# Transistor glow in a light-guiding layer: a wrong inverse-square attempt and its repair

**My first derivation below is wrong.** It applies inverse-square spreading to light that is confined to a layer. I carry it through to its answer, find where it loses photons, and then mend it.

## Premises

A transistor glows at 1050 nm inside a backside-illuminated silicon layer of thickness $d$ = 5 µm. I want the number $S$ of photons absorbed per second in a pixel whose centre lies at in-plane distance $r$ from the transistor. My premises are these.

1. The source is steady and point-like in the plane. It launches $R$ guided photons per second, uniformly over the in-plane directions. Unguided photons are counted in neither $R$ nor $S$.
2. A guided photon keeps its in-plane direction and does not leak through the faces. The layer is laterally unbounded, so no light returns from an edge.
3. All guided photons share one absorption coefficient $\alpha$, defined per unit of in-plane distance, and the absorption takes place in the layer. A photon survives to distance $r$ with probability $e^{-\alpha r}$. Any lengthening of its path by reflections between the faces is contained in $\alpha$.
4. The pixel is a square of side $p$ and area $A=p^2$ that spans the full thickness. It is small: $p\ll r$ and $\alpha p\ll 1$.

For numbers I assume $\alpha$ = 15 cm⁻¹ at the glow wavelength, so that $1/\alpha$ = 667 µm. I also assume $R$ = 1.0 × 10⁶ photons per second and $p$ = 3 µm. Every numerical result below belongs to this model layer.

## The wrong attempt

I spread the $R$ photons over a sphere of radius $r$ and attenuate them. The photon flux, per unit area and time, is then

$$\Phi_{\mathrm w}(r)=\frac{R\,e^{-\alpha r}}{4\pi r^2}.\qquad\text{(W1, wrong)}$$

I work at $r\gg d$ and give the flux this value throughout the thickness. The absorption rate per unit volume is $\alpha$ times the flux, and the pixel has volume $Ad$, so

$$S_{\mathrm w}(r)=\alpha Ad\,\Phi_{\mathrm w}=\frac{R\,\alpha A d\,e^{-\alpha r}}{4\pi r^2}.\qquad\text{(W2, wrong)}$$

At $r$ = 100 µm this gives the wrong answer of 0.462 photons per second. The expression has the dimension of a rate, is proportional to $R$ and to $A$, and falls with distance, so none of these checks exposes it.

## The symptom: photons go missing

A photon reaches a radius $r_0$ with probability $e^{-\alpha r_0}$. By premise 2 it cannot then leave the layer, so it is absorbed somewhere beyond $r_0$. The pixels outside that circle must together absorb $Re^{-\alpha r_0}$ photons per second.

A ring of radius $r$ and width $\mathrm dr$ contains $2\pi r\,\mathrm dr/A$ pixels. Summing (W2) over the rings gives

$$\int_{r_0}^{\infty}S_{\mathrm w}\,\frac{2\pi r}{A}\,\mathrm dr=\frac{R\alpha d}{2}\int_{r_0}^{\infty}\frac{e^{-\alpha r}}{r}\,\mathrm dr=\frac{R\alpha d}{2}\,E_1(\alpha r_0),$$

where $E_1(x)=\int_x^\infty u^{-1}e^{-u}\,\mathrm du$ is the exponential integral.

For $r_0$ = 50 µm, conservation requires 92.8 % of the launched photons to be absorbed outside the circle. My formula finds 0.783 %, too little by a factor of 119. Worse, the sum tends to zero as $d\to0$ at fixed $R$ and $\alpha$, although I have given the photons no way out.

## The faulty line

The fault is in (W1), in the denominator $4\pi r^2$. To see what it does, I compute the photon current through a cylinder of radius $r$ and height $d$:

$$P_{\mathrm w}(r)=2\pi r d\,\Phi_{\mathrm w}=\frac{d}{2r}\,Re^{-\alpha r}.$$

Its loss per unit radius is

$$-\frac{\mathrm dP_{\mathrm w}}{\mathrm dr}=\alpha P_{\mathrm w}+\frac{P_{\mathrm w}}{r}.$$

The first term is absorption. The second removes photons without absorbing them, and it is the larger of the two for $r<1/\alpha$.

The factor $d/(2r)$ identifies this loss. For a sphere centred on the mid-plane with $r\ge d/2$, the zone lying between the two faces has area $2\pi rd$, which is the fraction $d/(2r)$ of the whole sphere. By writing (W1) I let the rest of the light pass out through the faces, in contradiction to premise 2.

## The mended derivation

Let $P(r)$ be the number of guided photons crossing the cylinder of radius $r$ per second. In the steady state, what enters a ring and does not leave it is absorbed there. Hence

$$-\frac{\mathrm dP}{\mathrm dr}=\alpha P,\qquad P(0)=R,\qquad P(r)=Re^{-\alpha r}.$$

The ring absorbs $\alpha P\,\mathrm dr$ photons per second. By isotropy these are shared evenly over its area $2\pi r\,\mathrm dr$. A small pixel takes the share belonging to its own area $A$:

$$\boxed{S(r)=\frac{R\,\alpha A\,e^{-\alpha r}}{2\pi r}}\qquad(1)$$

This holds under premises 1 to 4. At fixed $R$ and $\alpha$ it is independent of the layer thickness. The cancellation shows in the line that should have replaced (W1), the depth-averaged flux

$$\Phi(r)=\frac{Re^{-\alpha r}}{2\pi r d}.$$

A thicker layer dilutes this flux as $1/d$ and enlarges the absorbing volume $Ad$ in proportion to $d$, so $\alpha Ad\,\Phi$ is again (1).

The photon count now closes:

$$\int_{r_0}^{\infty}S\,\frac{2\pi r}{A}\,\mathrm dr=R\alpha\int_{r_0}^{\infty}e^{-\alpha r}\,\mathrm dr=Re^{-\alpha r_0},$$

which tends to $R$ as $r_0\to0$.

### Checking the small-pixel step

Equation (1) uses the absorption density at the pixel centre. To second order in $p$, the mean of a smooth function $f$ over the square is $f+(p^2/24)\nabla^2f$. For $f=e^{-\alpha r}/r$ the in-plane Laplacian is $f''+f'/r=(\alpha^2+\alpha/r+1/r^2)f$. The leading relative correction to (1) is therefore

$$\delta=\frac{p^2}{24}\left(\alpha^2+\frac{\alpha}{r}+\frac{1}{r^2}\right).$$

I can also count the absorption ray by ray. A ray at azimuth $\varphi$ enters the pixel at distance $r_{\mathrm{in}}$ and leaves it at $r_{\mathrm{out}}$, so

$$S_{\mathrm{ray}}=\frac{R}{2\pi}\int\left(e^{-\alpha r_{\mathrm{in}}}-e^{-\alpha r_{\mathrm{out}}}\right)\mathrm d\varphi,$$

taken over the directions that meet the pixel. For a pixel at $r$ = 50 µm with one side squarely facing the source, this integral gives $S_{\mathrm{ray}}/S-1$ = 1.6 × 10⁻⁴, and the expansion gives $\delta$ = 1.6 × 10⁻⁴. Since $\delta$ falls with $r$, it is smaller at the other distances used below.

## The size of the error

Dividing (1) by (W2) gives

$$\frac{S}{S_{\mathrm w}}=\frac{2r}{d}.$$

The assumed $R$, $\alpha$ and $A$ all cancel. The wrong formula underestimates the glow throughout its range $r\gg d$, by a factor that grows linearly with distance. For the 5 µm layer:

| $r$ (µm) | Wrong $S_{\mathrm w}$ (s⁻¹) | Mended $S$ (s⁻¹) | $S/S_{\mathrm w}$ |
|---|---|---|---|
| 50 | 1.99 | 39.9 | 20 |
| 100 | 0.462 | 18.5 | 40 |
| 500 | 0.0101 | 2.03 | 200 |
| 1000 | 0.00120 | 0.479 | 400 |
| 2000 | 6.69 × 10⁻⁵ | 0.0535 | 800 |

**Extent of the halo.** I assume that each absorbed photon yields one electron collected in the same pixel. I count a pixel as defective when this glow signal exceeds an assumed threshold $S_{\mathrm t}$ = 1 electron per second. Let $W$ be the principal branch of the Lambert function, defined by $W(x)e^{W(x)}=x$. Setting (1) and (W2) equal to $S_{\mathrm t}$ gives the mended and the wrong halo radius:

$$r_{\mathrm t}=\frac1\alpha\,W\!\left(\frac{R\alpha^2A}{2\pi S_{\mathrm t}}\right),\qquad r_{\mathrm{t,w}}=\frac2\alpha\,W\!\left(\frac\alpha2\sqrt{\frac{R\alpha Ad}{4\pi S_{\mathrm t}}}\right).$$

The mended radius is 725 µm, against the wrong 69.6 µm. The halo holds about $\pi r_{\mathrm t}^2/A$ = 1.8 × 10⁵ pixels, where the slip predicts 1700.

The distance $r$ runs from 50 to 2000 µm in the plot, which shows the mended rate (1) and the wrong rate (W2) on logarithmic axes for $d$ = 5 µm, $\alpha$ = 15 cm⁻¹, $p$ = 3 µm and $R$ = 1.0 × 10⁶ photons per second. The wrong curve lies below the mended one by the factor $2r/d$, so the gap widens with distance. It falls through the threshold $S_{\mathrm t}$ already at 69.6 µm, whereas the mended curve stays above it out to 725 µm.

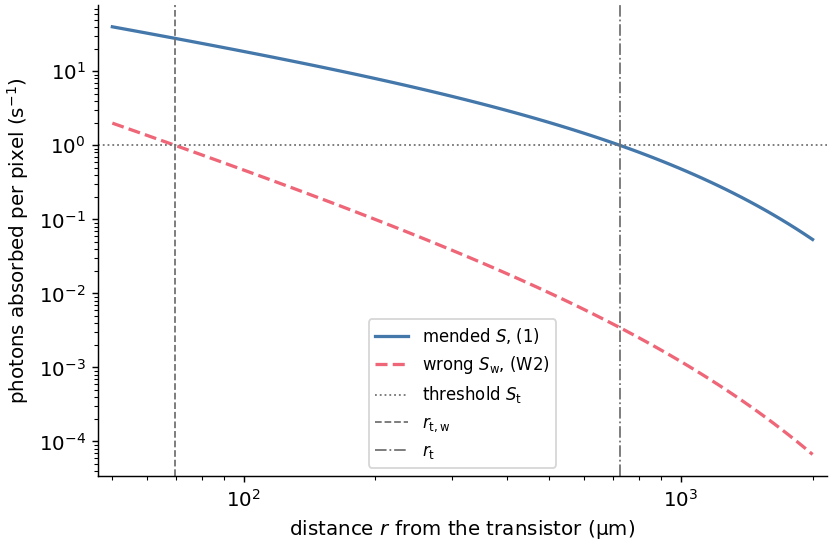

**Refitting does not rescue the wrong law.** Suppose I adjust both $R$ and $\alpha$ in (W2) to match the profile (1) at two distances $r_a<r_b$. The fitted coefficient is

$$\alpha_{\mathrm{fit}}=\frac{1}{r_b-r_a}\ln\frac{r_a^2S(r_a)}{r_b^2S(r_b)}=\alpha-\frac{\ln(r_b/r_a)}{r_b-r_a}.$$

With $r_a$ = 100 µm and $r_b$ = 500 µm it comes out as −25.2 cm⁻¹, in place of the assumed 15 cm⁻¹. The sign is negative: to offset its extra factor of $1/r$, the inverse-square law has to ascribe optical gain to a layer that absorbs.